\section*{Brownstein--Tarr relaxation in a spherical pore: limits and scaling}

\textbf{Problem.} Water fills the space between packed glass beads of diameter $d$ = 100 $\mu$m. Represent a pore by a closed sphere of radius $a$ with the surface-to-volume ratio $S/V$ of the packing. Find the dimensionless groups and the relaxation modes, derive the limits of each group with their leading corrections, locate the crossovers, and evaluate them for this packing.

\subsection*{1. Equations and dimensionless groups}

Let $M(r,t)$ be the deviation of the longitudinal magnetization from equilibrium, with the uniform initial value $M_0$. The diffusion coefficient $D$, the bulk relaxation time $T_b$ and the surface relaxivity $\rho$ are positive constants. With the normal pointing out of the fluid,
\begin{equation}
\frac{\partial M}{\partial t}=D\nabla^2M-\frac{M}{T_b},\qquad
D\frac{\partial M}{\partial r}+\rho M=0\quad\text{at } r=a .
\end{equation}
The five quantities $a,D,\rho,T_b,t$ involve two dimensions, length and time, and therefore form three independent groups:
\begin{equation}
\beta=\frac{\rho a}{D},\qquad \kappa=\frac{a^2}{DT_b},\qquad s=\frac{Dt}{a^2}.
\end{equation}
Here $\beta$ is the ratio of the diffusion time $a^2/D$ to the wall time $a/\rho$. Setting $\xi=r/a$ and $M=M_0e^{-\kappa s}m(\xi,s)$ removes the bulk term:
\begin{equation}\label{eq:scaled}
\partial_s m=\xi^{-2}\partial_\xi(\xi^2\partial_\xi m),\qquad
(\partial_\xi m+\beta m)_{\xi=1}=0,\qquad m(\xi,0)=1 .
\end{equation}
The normalized signal is $e^{-t/T_b}F(s,\beta)$, where $F$ is the volume average of $m$.

\subsection*{2. Modes and weights}

The separated solutions regular at the centre are $\xi^{-1}\sin(x\xi)\,e^{-x^2s}$. The wall condition requires
\begin{equation}\label{eq:roots}
1-x\cot x=\beta .
\end{equation}
The left side rises from $0$ to $\infty$ on $(0,\pi)$ and from $-\infty$ to $\infty$ on each later interval of length $\pi$. There is thus one root $x_n$ in each interval $((n-1)\pi,n\pi)$, $n=1,2,\dots$ By the Sturm--Liouville theorem the modes are complete and orthogonal with weight $\xi^2$, so
\begin{equation}\label{eq:modes}
F=\sum_{n\ge1}I_ne^{-x_n^2s},\qquad
\tau_n=\frac{a^2}{Dx_n^2},\qquad
\frac1{T_n}=\frac1{T_b}+\frac1{\tau_n}.
\end{equation}
The subscript numbers the mode; $\tau_n$ is its surface relaxation time and $T_n$ its total decay time. Projecting the uniform initial state on a mode gives
\begin{equation}\label{eq:weights}
I_n=\frac{3\left[\int_0^1\xi\sin(x_n\xi)\,d\xi\right]^2}{\int_0^1\sin^2(x_n\xi)\,d\xi}
=\frac{6\beta^2}{x_n^2\,[x_n^2+\beta(\beta-1)]},
\end{equation}
where \eqref{eq:roots} has eliminated the trigonometric functions. The initial condition gives $\sum_nI_n=1$.

\subsection*{3. Weak surface relaxation, $\beta\ll1$}

The first root is small, and \eqref{eq:roots} becomes $\beta=x^2/3+x^4/45+2x^6/945+\dots$ Inverting the series,
\begin{equation}\label{eq:small}
x_1^2=3\beta\left(1-\frac{\beta}{5}+\frac{4\beta^2}{175}+\dots\right).
\end{equation}
Since $S/V=3/a$,
\begin{equation}\label{eq:fast}
\frac1{T_1}=\frac1{T_b}+\rho\frac SV\left[1-\frac\beta5+O(\beta^2)\right].
\end{equation}
The leading term is independent of $D$. With \eqref{eq:small}, the bracket in the last denominator of \eqref{eq:weights} is $2\beta(1+\beta/5+6\beta^2/175+\dots)$. The linear corrections cancel in its product with $x_1^2$, leaving
\begin{equation}
I_1=1-\frac{3\beta^2}{175}+O(\beta^3).
\end{equation}
For $n\ge2$ the roots tend to the positive solutions $z_n$ of $\tan z=z$, beginning with $z_2$ = 4.49, and $I_n\simeq6\beta^2/z_n^4$. One mode therefore dominates: its surface rate has a relative correction of first order in $\beta$, while the other modes acquire weight at second order.

\subsection*{4. Strong surface relaxation, $\beta\gg1$}

For $\beta>1$, write \eqref{eq:roots} as $x_n=n\pi-\arctan[x_n/(\beta-1)]$. For $\beta\gg n\pi$, replacing the arctangent by its argument gives $x_n=n\pi(1-1/\beta)+O(\beta^{-3})$. Hence
\begin{equation}\label{eq:slow}
\tau_n=\frac{a^2}{n^2\pi^2D}\left[1+\frac2\beta+O(\beta^{-2})\right],\qquad
I_n=\frac{6}{n^2\pi^2}\left[1+\frac3\beta+O(\beta^{-2})\right].
\end{equation}
As $\beta\to\infty$, the slowest surface time tends to $a^2/(\pi^2D)$, independent of $\rho$. Its weight tends to $6/\pi^2$ = 0.608, so the decay is multiexponential.

The two asymptotes of $\tau_1$, namely $a/(3\rho)$ and $a^2/(\pi^2D)$, intersect at
\begin{equation}
\beta_c=\frac{\pi^2}{3},
\end{equation}
which we take as the crossover. At $\beta_c$ = 3.29, the root is $x_1$ = 2.34, the time $\tau_1$ is 1.80 times either asymptote, and $I_1$ = 0.907.

Differentiating \eqref{eq:roots} gives $d\beta/dx=[x^2+\beta(\beta-1)]/x$. The size exponent at fixed $\rho$ and $D$ is then
\begin{equation}
\nu=\frac{d\ln\tau_1}{d\ln a}=2-\frac{2\beta}{x_1^2+\beta(\beta-1)} .
\end{equation}
It behaves as $1+\beta/5$ for small $\beta$ and as $2-2/\beta$ for large $\beta$, and equals 1.50 at the crossover.

\subsection*{5. Short, long and mean times}

Take the Laplace transform of \eqref{eq:scaled} in $s$, with variable $p=q^2$, and define $L=q\coth q-1$. The regular solution that satisfies the wall condition, and its volume average, are
\begin{equation}\label{eq:laplace}
\hat m=\frac1p\left[1-\frac{\beta}{\beta+L}\,\frac{\sinh q\xi}{\xi\sinh q}\right],\qquad
\hat F=\frac1p-\frac{3}{p^2}\,\frac{\beta L}{\beta+L}.
\end{equation}
Short times correspond to large $q$, where $L=q-1$ up to exponentially small terms. For $q\gg\max(1,\beta)$, the last fraction is $\beta-\beta^2/q+\dots$ Inverting with $p^{-k}\to s^{k-1}/\Gamma(k)$ yields
\begin{equation}\label{eq:early}
F=1-3\beta s+\frac{4\beta^2}{\sqrt\pi}s^{3/2}+\dots,\qquad s\ll\min(1,\beta^{-2}).
\end{equation}
For $1\ll q\ll\beta$, the fraction is instead $q-1-q^2/\beta+\dots$, so
\begin{equation}
F=1-6\sqrt{\frac s\pi}+3s+\frac3\beta+\dots,\qquad \beta^{-2}\ll s\ll1 .
\end{equation}
This square-root window requires $\beta\gg1$. The leading losses $3\beta s$ and $6\sqrt{s/\pi}$ are equal at $t_*=4D/(\pi\rho^2)$, which is independent of pore size. At long times, $s\gg1/(x_2^2-x_1^2)$, equation \eqref{eq:modes} reduces to $I_1e^{-x_1^2s}$ with leading relative correction $(I_2/I_1)e^{-(x_2^2-x_1^2)s}$.

The initial slope of \eqref{eq:early} gives the mean surface rate. The limit $p\to0$ of \eqref{eq:laplace}, with $L=p/3-p^2/45+\dots$, gives the mean surface time. For every finite $\beta$,
\begin{equation}
\sum_n\frac{I_n}{\tau_n}=\frac{3\rho}{a},\qquad
\sum_nI_n\tau_n=\frac{a}{3\rho}+\frac{a^2}{15D}.
\end{equation}
The wall and diffusion contributions to the mean time add, and they are equal at $\beta=5$. The product of the two means is $1+\beta/5$, compared with $1$ for a single exponential.

\subsection*{6. Competition with bulk relaxation}

Equation \eqref{eq:modes} gives $T_1=\tau_1/(1+\kappa/x_1^2)$, with the limits
\begin{equation}
T_1\simeq\tau_1\left(1-\frac{\tau_1}{T_b}\right)\quad(\kappa\ll x_1^2),\qquad
T_1\simeq T_b\left(1-\frac{T_b}{\tau_1}\right)\quad(\kappa\gg x_1^2).
\end{equation}
Define the length $\ell=\sqrt{DT_b}$ and the size-independent group $g=\rho\ell/D=\beta/\sqrt\kappa$. The bulk and surface rates of the slowest mode are equal at the radius $a_b$ for which $x_1=a_b/\ell$. Substitution in \eqref{eq:roots} gives
\begin{equation}\label{eq:bulk}
\frac1{x_b}-\cot x_b=g,\qquad a_b=\ell x_b .
\end{equation}
The left side increases from $0$ to $\infty$ on $(0,\pi)$, so the root there is unique, and the surface rate is the larger one for $a<a_b$. Expanding about $x_b=0$ and $x_b=\pi$,
\begin{equation}
a_b\simeq3\rho T_b\left(1-\frac{3g^2}{5}\right)\quad(g\ll1),\qquad
a_b\simeq\pi\ell-\frac D\rho\quad(g\gg1).
\end{equation}
At $a_b$ one has $\beta=gx_b$, which increases with $g$. A range of radii with both $\beta>\beta_c$ and $\tau_1<T_b$ therefore requires $g>g_c=\beta_c/x_1(\beta_c)$ = 1.40.

\subsection*{7. Numbers for the bead packing}

Assume the model parameters porosity $\phi$ = 0.4, $D$ = 2000 $\mu$m$^2$/s and $T_b$ = 3 s; all results below belong to this model. Beads touching at points have area $6(1-\phi)/d$ per unit total volume, so
\begin{equation}
\frac SV=\frac{6(1-\phi)}{\phi d},\qquad a=\frac{\phi d}{2(1-\phi)} .
\end{equation}
Thus $a$ = 33.3 $\mu$m, $a^2/D$ = 0.556 s, $\kappa$ = 0.185 and $a^2/(\pi^2D)$ = 0.0563 s. The crossover $\beta_c$ corresponds to $\rho$ = 197 $\mu$m/s. For four assumed relaxivities, equations \eqref{eq:roots}--\eqref{eq:weights} give:

\begin{center}
\begin{tabular}{cccccc}
\hline
$\rho$ ($\mu$m/s) & $\beta$ & $a/(3\rho)$ (s) & $\tau_1$ (s) & $I_1$ & $T_1$ (s)\\
\hline
1 & 0.0167 & 11.11 & 11.15 & 0.999995 & 2.36\\
10 & 0.167 & 1.111 & 1.149 & 0.999535 & 0.831\\
200 & 3.33 & 0.05556 & 0.1004 & 0.905265 & 0.0972\\
2000 & 33.3 & 0.005556 & 0.05981 & 0.660287 & 0.0586\\
\hline
\end{tabular}
\end{center}

In the first row the bulk rate exceeds the surface rate. In the second row the surface rate is the larger, and the form $\tau_1\simeq(a/3\rho)(1+\beta/5)$ that follows from \eqref{eq:fast} gives 1.148 s. The third row lies near $\beta_c$. In the fourth row \eqref{eq:slow} gives $\tau_1\simeq$ 0.05967 s, and the square-root window opens near $t_*$ = 0.637 ms. A radius inferred from the leading weak-relaxation formula, $3\rho\tau_1$, exceeds $a$ by the factor $3\beta/x_1^2$, which is 1.03 in the second row and 10.8 in the fourth.

As the relaxivity grows, the surface time $\tau_1$ first falls along $a/(3\rho)$ and then levels off at $a^2/(\pi^2D)$ = 0.0563 s; where these asymptotes cross, at $\rho$ = 197 $\mu$m/s, it lies a factor 1.80 above them. The total time $T_1$ follows $\tau_1$ at large $\rho$ but bends toward $T_b$ = 3 s at small $\rho$, where bulk relaxation dominates. The curves are drawn for $a$ = 33.3 $\mu$m and $D$ = 2000 $\mu$m$^2$/s, and the points mark the four rows of the table.

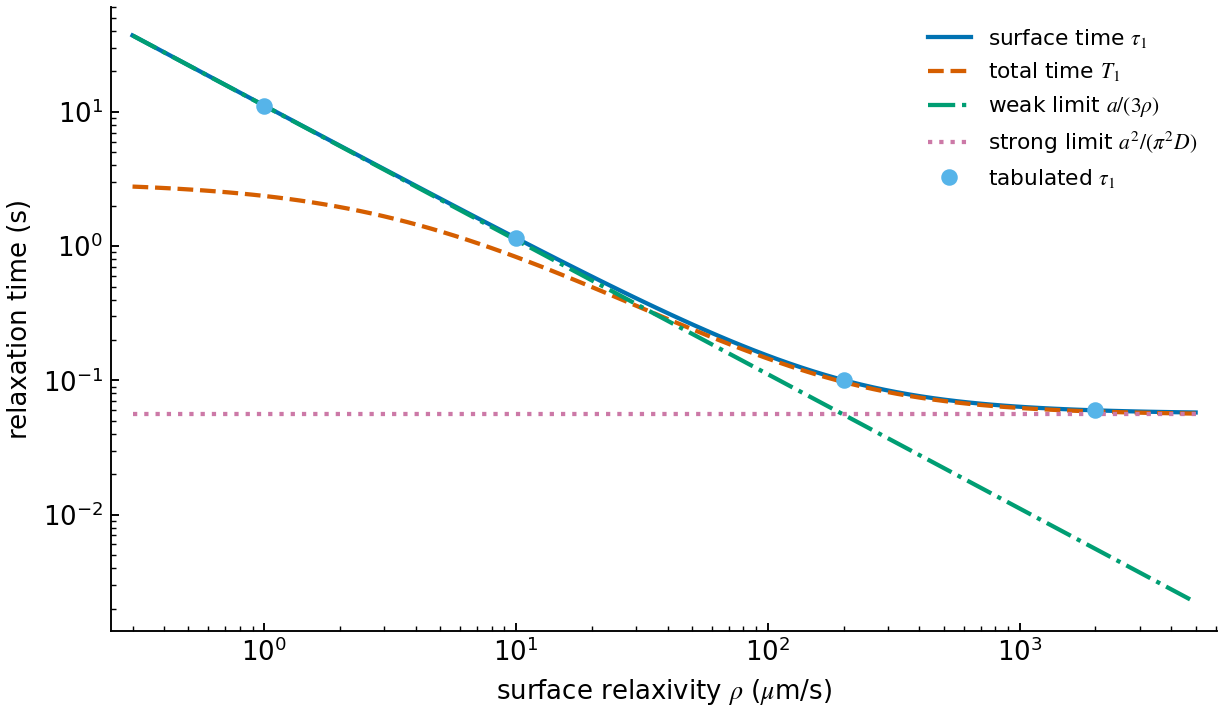

Finally, vary the bead size at fixed porosity and $\rho$ = 10 $\mu$m/s. Here $\ell$ = 77.5 $\mu$m and $g$ = 0.387, which is below $g_c$. Equation \eqref{eq:bulk} gives $a_b$ = 82.9 $\mu$m, corresponding to $d$ = 0.249 mm, whereas $\beta_c$ is reached at $d$ = 1.97 mm. As the beads grow, bulk relaxation therefore overtakes surface relaxation in the slowest mode before that mode becomes diffusion limited.